OPTIMAL SPACING ALLOCATION IN WIRE SPREADING

1. Premises and notation

Channel. N + 1 straight parallel wires lie in order across a routing channel, with N ≥ 2. The two outer wires are fixed and all wire widths are fixed. The inner wires may move sideways, with their order kept.

Gaps. Gap i lies between neighbouring wires i and i + 1. Its width is s_i > 0, measured edge to edge. Its facing length L_i > 0 is the length over which the two wires run side by side. Sideways moves leave every L_i unchanged. Fixed outer wires and fixed wire widths give

  s_1 + s_2 + ... + s_N = G,

with G the total free space.

Spacing rule. Every gap must satisfy s_i ≥ m.

Defects. Defects are conducting discs of diameter x, with centres spread uniformly on average over the area. The mean number of centres per unit area and unit diameter is

  n(x) = 2 D0 x0²/x³ for x ≥ x0, and n(x) = 0 for x < x0.

Since ∫ from x0 to ∞ of 2 D0 x0²/x³ dx = D0, the constant D0 is the mean number of defects per unit area. The smallest diameter obeys x0 ≤ m, so every permitted gap has s_i ≥ x0.

Counting. A short is counted in gap i when one disc touches both of its wires and the disc centre lies within the facing length, as measured along the wires. Each gap is counted separately: a disc that bridges two gaps counts twice. Shorts between wires that are not neighbours in the order are not counted.

Abbreviations. All sums run over the N gaps.

  S = Σ √L_j
  Λ = Σ L_j
  H = Σ L_i/s_i

2. Risk of one gap

Take a gap of width s and facing length L. Put its edges at y = 0 and y = s, and the disc centre at y = c.

Because the centre lies within the facing length, the point of each wire nearest to the centre has the same lengthwise coordinate as the centre. The disc therefore touches both wires exactly when its crosswise diameter, from c − x/2 to c + x/2, covers the gap:

  c − x/2 ≤ 0 and c + x/2 ≥ s.

Together: s − x/2 ≤ c ≤ x/2. This band has width x − s if x > s. It is empty if x < s. The critical area is thus

  A(x) = L (x − s) for x > s, and A(x) = 0 for x ≤ s.

The mean number of counted shorts is the integral of A(x) n(x). Since s ≥ x0, the form 2 D0 x0²/x³ holds over the whole range x > s:

  λ = 2 D0 x0² L ∫ from s to ∞ of (x − s)/x³ dx
    = 2 D0 x0² L [−1/x + s/(2x²)] from s to ∞
    = 2 D0 x0² L [1/s − 1/(2s)]
    = D0 x0² L/s.

Means add, whether or not the counts are independent. For the channel,

  λ_total = D0 x0² Σ L_i/s_i = D0 x0² H.

The factor D0 x0² does not depend on the layout. Minimising λ_total is the same task as minimising H.

Link to yield: the number of counted shorts is a non-negative integer, so the probability of at least one is at most its mean, λ_total.

3. Finding the candidate

Set the spacing rule aside for now. Move a small width t from gap j to gap i. The total G is kept. The rate of change of H at t = 0 is

  dH/dt = −L_i/s_i² + L_j/s_j².

At a minimum with all widths positive, t may have either sign, so this rate must vanish for every pair. Hence L_i/s_i² has one common value μ:

  s_i = √(L_i/μ).

Insert this in the constraint: S/√μ = G, so μ = S²/G². The candidate is

  s_i* = G √L_i / Σ √L_j.

Its risk sum follows term by term. Since L_i/s_i* = S √L_i/G,

  H* = Σ S √L_i/G = S²/G.

4. Proof that the candidate is the global minimum

A vanishing rate of change does not by itself prove a minimum. An exact rewriting of H does.

From the candidate, L_i = μ s_i*². Hence

  H = μ Σ s_i*²/s_i.

Expanding the square (s_i − s_i*)² and dividing by s_i gives

  s_i*²/s_i = (s_i − s_i*)²/s_i + 2 s_i* − s_i.

Sum over the gaps. Both Σ s_i* and Σ s_i equal G, so the last two terms contribute 2G − G = G. With μG = S²/G,

  H = S²/G + (S²/G²) Σ (s_i − s_i*)²/s_i.

Every term of the last sum is non-negative. Therefore H ≥ S²/G for all positive widths of total G, with equality exactly when s_i = s_i* in every gap. The minimum is global and unique.

5. Restoring the spacing rule

The rule removes layouts from the set just searched. If s* itself is permitted, it remains the best layout. The smallest s_i* belongs to the smallest facing length L_min, so the condition is

  G √L_min / S ≥ m.

If the condition fails, s* is forbidden. By uniqueness, every permitted layout then has H > S²/G, and the formula no longer gives the optimum.

Result. If G √L_min / S ≥ m, then

  s_i* = G √L_i / Σ √L_j,
  H* = (Σ √L_j)²/G,
  λ_total* = D0 x0² (Σ √L_j)²/G.

6. Consequences

(a) Square-root rule. A gap with four times the facing length receives twice the width. Its risk L_i/s_i* is also twice as large. The optimum equalises the marginal risks L_i/s_i², not the risks themselves.

(b) Value of extra room. At fixed lengths, −dH*/dG = S²/G² = μ. The common marginal risk is the rate at which the optimal sum falls as the channel widens.

(c) Equal spacing. With s_i = G/N,

  H_eq = NΛ/G,
  H*/H_eq = S²/(NΛ).

Write v = Λ/N − (S/N)² for the variance of the N values √L_i, with divisor N. Then

  1 − H*/H_eq = v/(Λ/N).

The relative saving is the variance of √L_i divided by the mean of L_i. It vanishes exactly when all facing lengths are equal.

(d) Spacing proportional to length. With s_i = G L_i/Λ, each term L_i/s_i equals Λ/G, so H = NΛ/G. This is the same sum as for equal spacing. Full proportionality gives back the whole saving.

7. Numerical illustration: a polysilicon routing channel

A model channel has five polysilicon wires, hence N = 4 gaps, and total free space G = 2 µm. The minimum spacing is m = 150 nm. The assumed defect parameters are D0 = 0.5 per cm² and x0 = 100 nm, which satisfy x0 ≤ m.

The given facing lengths and the resulting widths are:

  Gap 1: L = 90 µm, s* = 500 nm
  Gap 2: L = 10 µm, s* = 167 nm
  Gap 3: L = 360 µm, s* = 1000 nm
  Gap 4: L = 40 µm, s* = 333 nm

The smallest width, in gap 2, exceeds m. The spacing rule is inactive and the result applies.

Risk sums:

  Optimal: H* = S²/G = 720
  Equal spacing, 500 nm per gap: H_eq = 4Λ/G = 1000

Equal spacing is also permitted by the rule. Going from it to the optimum lowers the risk sum by 28 percent, with no change in channel width.

Spacing proportional to length would give gap 2 a width of 40 nm. This is below m, so that layout is forbidden here.

Equal spacing and spacing proportional to length have the same risk sum, and the square-root rule between them has the lowest: the plot shows H for widths s_i = G L_i^p / Σ L_j^p, where these three layouts are p = 0, p = 1 and p = 1/2. The facing lengths are those listed above, and the total free space is held at G = 2 µm. To the right of the vertical line, gap 2 is narrower than m = 150 nm, so those layouts are forbidden.

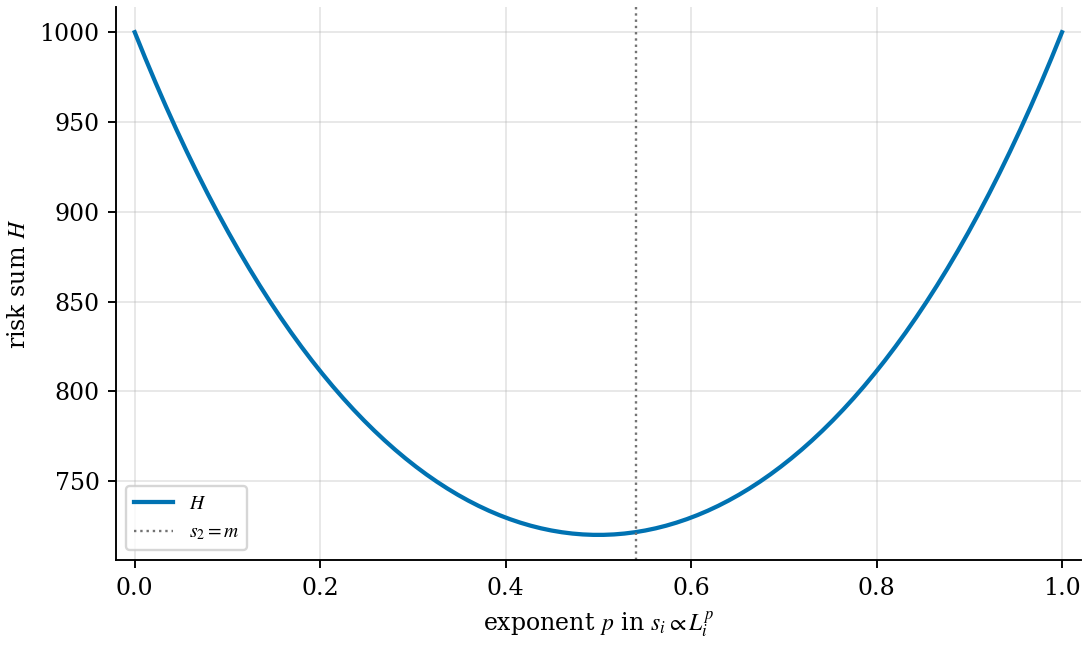

The mean numbers of counted shorts per channel in this model are

  λ_total* = D0 x0² H* = 3.60 × 10⁻⁸ at the optimum,
  λ_eq = D0 x0² H_eq = 5.00 × 10⁻⁸ at equal spacing.